\section*{Growth-rate profile across a diffusion-limited stripe window}

\subsection*{Model}

Ge grows from germane at 700\,$^\circ$C in long parallel windows of width $w=$ 50 $\mu$m. The windows repeat with period $p=$ 100 $\mu$m, and an inert mask covers the rest of the surface. The model takes every window as a perfect absorber.

Coordinates: $x$ runs across the stripes, $y$ points into the gas, and the surface is $y=0$. One window is centred on $x=0$, and $0<w<p$. Nothing varies along the stripes.

Premises:
\begin{itemize}
\item The gas has uniform temperature. Germane is dilute, with constant diffusivity $D$. In the region considered there is no flow and no gas-phase reaction, and the state is steady.
\item Germane that touches a window is consumed at once, so its concentration $c$ vanishes there. The mask neither consumes nor releases it.
\item Window and mask are coplanar, and growth does not change this geometry. Nothing migrates along the surface.
\item The field $c$ has period $p$ in $x$ and is bounded near the window edges. Far above the surface $c-gy$ stays bounded, where the constant $g>0$ is the supplied concentration gradient.
\end{itemize}
The boundary-value problem is therefore
\begin{equation}
\begin{aligned}
&c_{xx}+c_{yy}=0 \quad (y>0),\\
&c=0 \ \text{on windows},\qquad c_y=0 \ \text{on the mask}.
\end{aligned}
\label{bvp}
\end{equation}
Subscripts $x$ and $y$ denote derivatives.

Each consumed molecule adds one Ge atom, and thus a crystal volume $\Omega$. The local growth rate, a velocity normal to the surface, is
\begin{equation}
G(x)=\Omega D\,c_y(x,0).
\label{rate}
\end{equation}
Let $G_{\rm av}$ be the average of $G$ over the whole period, with $G=0$ on the mask. Integrate Laplace's equation over one period and up to a large height. The side contributions cancel by periodicity, which leaves
\begin{equation}
\int_{-w/2}^{w/2}c_y(x,0)\,dx=gp,\qquad G_{\rm av}=\Omega D g.
\label{balance}
\end{equation}

\textbf{Uniqueness.} Let $d$ be the difference of two solutions with the same $g$. It is harmonic, periodic and bounded, vanishes on the windows and has no normal derivative on the mask. Far above the surface it tends to a constant plus decaying modes. At an edge, where a zero-value boundary meets a zero-flux boundary, the bounded local modes have radial powers $1/2,3/2,\dots$ of the distance $r$. On a small arc around the edge $d\,d_r$ is then bounded, and the arc contribution vanishes with the arc length. Green's identity gives $\int|\nabla d|^2\,dx\,dy=0$, so $d$ is constant, and its value on the windows makes it zero.

Reflection $x\to-x$ maps a solution into a solution. By uniqueness $c$ is even in $x$.

\subsection*{Result}

Define
\begin{equation}
u=\frac{\pi x}{p},\qquad a=\sin\frac{\pi w}{2p}.
\label{defs}
\end{equation}
For $|x|<w/2$ the claim is
\begin{equation}
G(x)=G_{\rm av}\,\frac{\cos(\pi x/p)}{\sqrt{\sin^2(\pi w/2p)-\sin^2(\pi x/p)}}.
\label{result}
\end{equation}
Two derivations follow. The first maps the gas region onto one in which the field is linear. The second stays on the surface and solves an integral equation for the flux.

\subsection*{Derivation A: conformal mapping}

\textbf{Step 1: one cell.} Since $c$ is even and periodic, $c_x=0$ on the lines $x=\pm p/2$. It suffices to solve in the half-strip $|x|<p/2$, $y>0$, with insulating side walls.

\textbf{Step 2: open the strip.} Put $z=x+iy$ and
\begin{equation}
\zeta=\sin\frac{\pi z}{p}.
\end{equation}
This maps the half-strip one-to-one onto the upper half-plane. The surface goes to $-1<\zeta<1$. On the side walls
\begin{equation}
\sin\!\left(\pm\frac{\pi}{2}+\frac{i\pi y}{p}\right)=\pm\cosh\frac{\pi y}{p},
\end{equation}
so they go to the real axis beyond $\pm1$. The window becomes $-a<\zeta<a$. The mask and the side walls together form the remaining real axis, which is insulating.

\textbf{Step 3: close it again.} Define $W=\varphi+i\psi$ by
\begin{equation}
\sin\frac{\pi z}{p}=a\sin W,\qquad |\varphi|\le\frac{\pi}{2},\quad \psi\ge0.
\label{map}
\end{equation}
In the $W$-plane the gas again fills a half-strip. Its entire base $\psi=0$ is the window, and its sides $\varphi=\pm\pi/2$ are the insulating parts.

\textbf{Step 4: solve.} Conformal maps preserve Laplace's equation and the conditions of zero value and zero normal flux. The linear function
\begin{equation}
c=B\psi
\end{equation}
is harmonic, vanishes on the base and has no flux through the sides. It is bounded at the window edges, which are the corners $\psi=0$.

\textbf{Step 5: fix $B$.} For large $y$ the growing exponentials dominate both sides of \eqref{map}:
\begin{equation}
\frac{i}{2}e^{-i\pi z/p}\simeq\frac{ia}{2}e^{-iW}
\quad\Rightarrow\quad
W\simeq\frac{\pi z}{p}+i\ln\frac1a .
\end{equation}
Hence $\psi\simeq\pi y/p+\ln(1/a)$. The supplied gradient is $g=B\pi/p$, so $B=gp/\pi$. All conditions are met, and by uniqueness this is the solution.

\textbf{Step 6: flux.} The Cauchy--Riemann equations give $\psi_y=\varphi_x$. On the window $\psi=0$ and $\sin u=a\sin\varphi$, with $\cos\varphi>0$. Differentiation yields
\begin{equation}
c_y(x,0)=\frac{gp}{\pi}\,\frac{d\varphi}{dx}
=\frac{g\cos u}{a\cos\varphi}
=\frac{g\cos u}{\sqrt{a^2-\sin^2u}} .
\end{equation}
Multiplication by $\Omega D$ and use of \eqref{balance} give \eqref{result}.

\subsection*{Derivation B: integral equation for the flux}

\textbf{Step 1: field from flux.} Let $q(x)=c_y(x,0)$. It is even and periodic, has mean $g$ and vanishes on the mask. With
\begin{equation}
q_n=\frac2p\int_{-w/2}^{w/2}q(x')\cos\frac{2\pi nx'}{p}\,dx',
\label{qn}
\end{equation}
the harmonic field that has this surface gradient and no exponentially growing part is
\begin{equation}
c=A+gy-\sum_{n\ge1}\frac{p\,q_n}{2\pi n}\cos\frac{2\pi nx}{p}\,e^{-2\pi ny/p}.
\label{field}
\end{equation}
The constant $A$ is still unknown.

\textbf{Step 2: absorbing condition.} Let $y\to0$ on the window and set $c=0$. Because $q$ is even, $\cos(2nu)\cos(2nu')$ may be replaced by $\cos[2n(u-u')]$ under the integral. The Fourier series
\begin{equation}
\sum_{n\ge1}\frac{\cos n\theta}{n}=-\ln\left|2\sin\frac\theta2\right|
\label{logseries}
\end{equation}
turns the condition into
\begin{equation}
A=-\frac1\pi\int_{-w/2}^{w/2}q(x')\ln\bigl|2\sin(u-u')\bigr|\,dx',
\qquad |x|<\frac w2 .
\label{inteq}
\end{equation}
The right side must not depend on $x$. This requirement determines the shape of $q$.

\textbf{Step 3: symmetrise.} Average the kernel over $u'$ and $-u'$, which is allowed for even $q$. With
\begin{equation}
\sin(u-u')\sin(u+u')=\sin^2u-\sin^2u'
\label{product}
\end{equation}
the kernel becomes $\frac12\ln\bigl(4|\sin^2u-\sin^2u'|\bigr)$.

\textbf{Step 4: diagonalise.} Substitute $\sin u=a\sin\varphi$ and $\sin u'=a\sin\varphi'$, so that the window becomes $|\varphi|<\pi/2$. Since $2\sin^2\varphi=1-\cos2\varphi$, the kernel is
\begin{equation}
\ln a+\frac12\ln\bigl(2|\cos2\varphi-\cos2\varphi'|\bigr).
\end{equation}
Write the difference of cosines as a product of two sines and apply \eqref{logseries} to each factor. The kernel is then
\begin{equation}
\ln a-\sum_{n\ge1}\frac{\cos2n\varphi\,\cos2n\varphi'}{n}.
\label{kernel}
\end{equation}

\textbf{Step 5: solve.} Define $h(\varphi)=q\,dx/d\varphi$. Near an edge $c$ starts with the radial power $1/2$, so $q$ grows at most as the inverse square root of the distance. The factor $dx/d\varphi=(pa/\pi)\cos\varphi/\cos u$ vanishes as the square root. Thus $h$ is bounded, and being even it has the expansion
\begin{equation}
h=h_0+\sum_{n\ge1}h_n\cos2n\varphi .
\end{equation}
Insert this in \eqref{inteq} with kernel \eqref{kernel}. Orthogonality on $|\varphi|<\pi/2$ gives
\begin{equation}
A=h_0\ln\frac1a+\sum_{n\ge1}\frac{h_n}{2n}\cos2n\varphi .
\end{equation}
The left side is constant, so $h_n=0$ for every $n\ge1$. The flux is uniform in the variable $\varphi$.

\textbf{Step 6: normalise.} Flux balance \eqref{balance} reads $\pi h_0=gp$. Therefore
\begin{equation}
q=h_0\frac{d\varphi}{dx}=\frac{gp}{\pi}\,\frac{\pi}{p}\,\frac{\cos u}{a\cos\varphi}
=\frac{g\cos u}{\sqrt{a^2-\sin^2u}},
\end{equation}
which is \eqref{result} after multiplication by $\Omega D$. The constant follows as well:
\begin{equation}
A=g\ell,\qquad \ell=\frac p\pi\ln\frac1a .
\label{ell}
\end{equation}
It agrees with the far field of Derivation A.

\subsection*{What each route assumes}

\textbf{Both routes} use all premises of the model: steady diffusion with constant $D$, a coplanar surface, zero concentration on the windows, zero flux on the mask, periodicity, and a uniform gradient far above. Both use the reflection symmetry that follows from uniqueness. Neither restricts $w/p$ beyond $0<w<p$.

\textbf{Route A} also uses
\begin{itemize}
\item two-dimensionality, through analytic functions of $x+iy$;
\item boundary conditions of zero value or zero normal flux, which keep their form under the map;
\item boundedness of $c$ at the edges, which admits the linear solution and excludes stronger singularities. The edge behaviour of the flux is an output.
\end{itemize}

\textbf{Route B} also uses
\begin{itemize}
\item linearity, through superposition of the fields of all flux elements;
\item an integrable flux for which $h$ is bounded. This was obtained from the local edge modes before the equation was solved;
\item completeness of the functions $\cos2n\varphi$ for even functions on $|\varphi|<\pi/2$.
\end{itemize}
Route B needs no mapping of the gas region. It obtains the flux first and the field afterwards through \eqref{field}.

\subsection*{Consequences}

\textbf{Temperature.} $D$, $\Omega$ and $g$ enter through $G_{\rm av}$. The ratio $G/G_{\rm av}$ depends on $x/p$ and $w/p$. Under the premises, temperature therefore changes the scale of the profile and leaves its shape unchanged.

\textbf{Centre and window mean.} At $x=0$
\begin{equation}
G(0)=\frac{G_{\rm av}}{a}.
\end{equation}
The mean over the window alone is $G_{\rm win}=G_{\rm av}\,p/w$, because the mask collects nothing. The two averages must be kept apart.

\textbf{Monotonic rise.} Put $s=\sin^2u$. Then $(G/G_{\rm av})^2=(1-s)/(a^2-s)$ and
\begin{equation}
\frac{d}{ds}\,\frac{1-s}{a^2-s}=\frac{1-a^2}{(a^2-s)^2}>0 .
\end{equation}
The rate is lowest at the centre and rises towards both edges.

\textbf{Edge law.} At a small distance $\epsilon=w/2-|x|$ from an edge, $a^2-\sin^2u\simeq(\pi\epsilon/p)\sin(\pi w/p)$. Hence
\begin{equation}
G\simeq G_{\rm av}\sqrt{\frac{p}{2\pi\epsilon}\cot\frac{\pi w}{2p}} .
\label{edge}
\end{equation}
The rate diverges as $\epsilon^{-1/2}$, while its integral over any edge band is finite.

\textbf{Collected share.} The fraction of the supply that lands within $|x|<X\le w/2$ is
\begin{equation}
S(X)=\frac{2}{\pi}\arcsin\frac{\sin(\pi X/p)}{a}.
\label{share}
\end{equation}
It equals 1 at $X=w/2$, which confirms the normalisation. The mean rate in the two bands of width $b$ at the edges is
\begin{equation}
G_{\rm band}=G_{\rm av}\,\frac{p}{2b}\left[1-S\!\left(\frac w2-b\right)\right].
\label{band}
\end{equation}

\textbf{Where the rate equals the window mean.} Set $G=G_{\rm win}$ and $m=p/w$. Solving for $\sin^2u$ gives
\begin{equation}
\sin^2\frac{\pi x_m}{p}=\frac{m^2a^2-1}{m^2-1}.
\label{xm}
\end{equation}
Concavity of the sine on $(0,\pi/2)$ gives $a>w/p$, so the right side is positive. Since $a<1$, it is also below $a^2$, and the point lies inside the window.

\textbf{Limits.} For $w\to p$, $a\to1$ and $G\to G_{\rm av}$: the surface is uniform. For $p\to\infty$ at fixed $w$ and fixed supply $L=pG_{\rm av}$ per window,
\begin{equation}
G\to\frac{L}{\pi\sqrt{w^2/4-x^2}},
\end{equation}
the profile of an isolated stripe.

\textbf{Cost of the mask.} The sum in \eqref{field} averages to zero over a period, so the mean concentration at height $y$ is $g(y+\ell)$. Suppose the supply is specified by its mean concentration $C$ over the plane $y=H$. Then
\begin{equation}
G_{\rm av}=\frac{\Omega DC}{H+\ell}.
\label{supply}
\end{equation}
An unmasked absorbing surface has $\ell=0$. At equal $C$ and $H$ the mask lowers the period average by the factor $H/(H+\ell)$.

\textbf{Lateral variation in the gas.} Insert the solved flux in \eqref{qn} for $n=1$ and use $\varphi'$ as the variable:
\begin{equation}
q_1=\frac{2g}{\pi}\int_{-\pi/2}^{\pi/2}(1-2a^2\sin^2\varphi')\,d\varphi'=2g(1-a^2).
\end{equation}
Relative to the mean concentration at height $y$, the first harmonic has amplitude
\begin{equation}
\rho(y)=\frac{p\,(1-a^2)}{\pi(y+\ell)}\,e^{-2\pi y/p}.
\label{ripple}
\end{equation}

\subsection*{Numbers for the Ge windows}

Take an assumed period-averaged rate $G_{\rm av}=$ 0.5 nm/s. The rates below are those of the model with this value. For the stated geometry $a=$ 0.707.

The local growth rate $G$ is plotted from the window centre to just short of the edge, for $w=$ 50 $\mu$m, $p=$ 100 $\mu$m and $G_{\rm av}=$ 0.5 nm/s. It stays below the window mean over most of the width and climbs steeply near the edge. The edge law \eqref{edge} lies below the full result \eqref{result} and approaches it towards the edge.

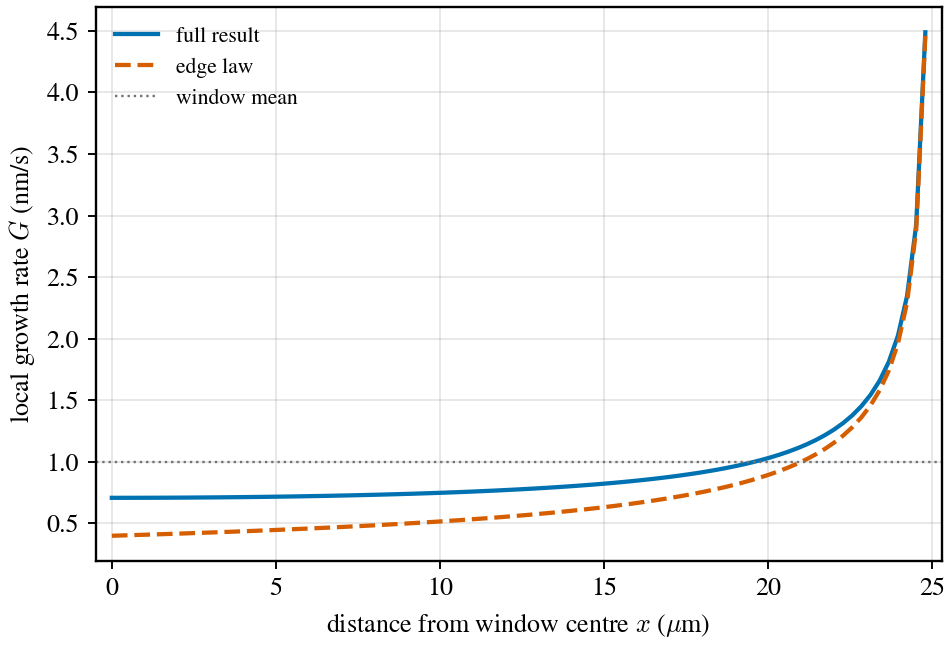

\begin{center}
\begin{tabular}{lll}
$x$ ($\mu$m) & $G/G_{\rm av}$ & $G$ (nm/s)\\ \hline
0 & 1.41 & 0.707\\
10 & 1.50 & 0.748\\
20 & 2.06 & 1.03\\
24 & 4.11 & 2.06
\end{tabular}
\end{center}

\begin{itemize}
\item The window mean is 1 nm/s. By \eqref{xm} the local rate equals it at $|x|=$ 19.6 $\mu$m.
\item At 1 $\mu$m from the edge, law \eqref{edge} gives 1.99 nm/s, against 2.06 nm/s from \eqref{result}.
\item The two edge bands of width $b=$ 1 $\mu$m receive a share 0.161 of the supply. Their mean rate is 4.03 nm/s, although the pointwise rate diverges at the edge.
\item The offset length is $\ell=$ 11.0 $\mu$m. With an assumed supply height $H=$ 1000 $\mu$m, the mask multiplies the period average by 0.989.
\item At height $y=p/2$ the first harmonic has relative amplitude $\rho=$ 0.0113.
\end{itemize}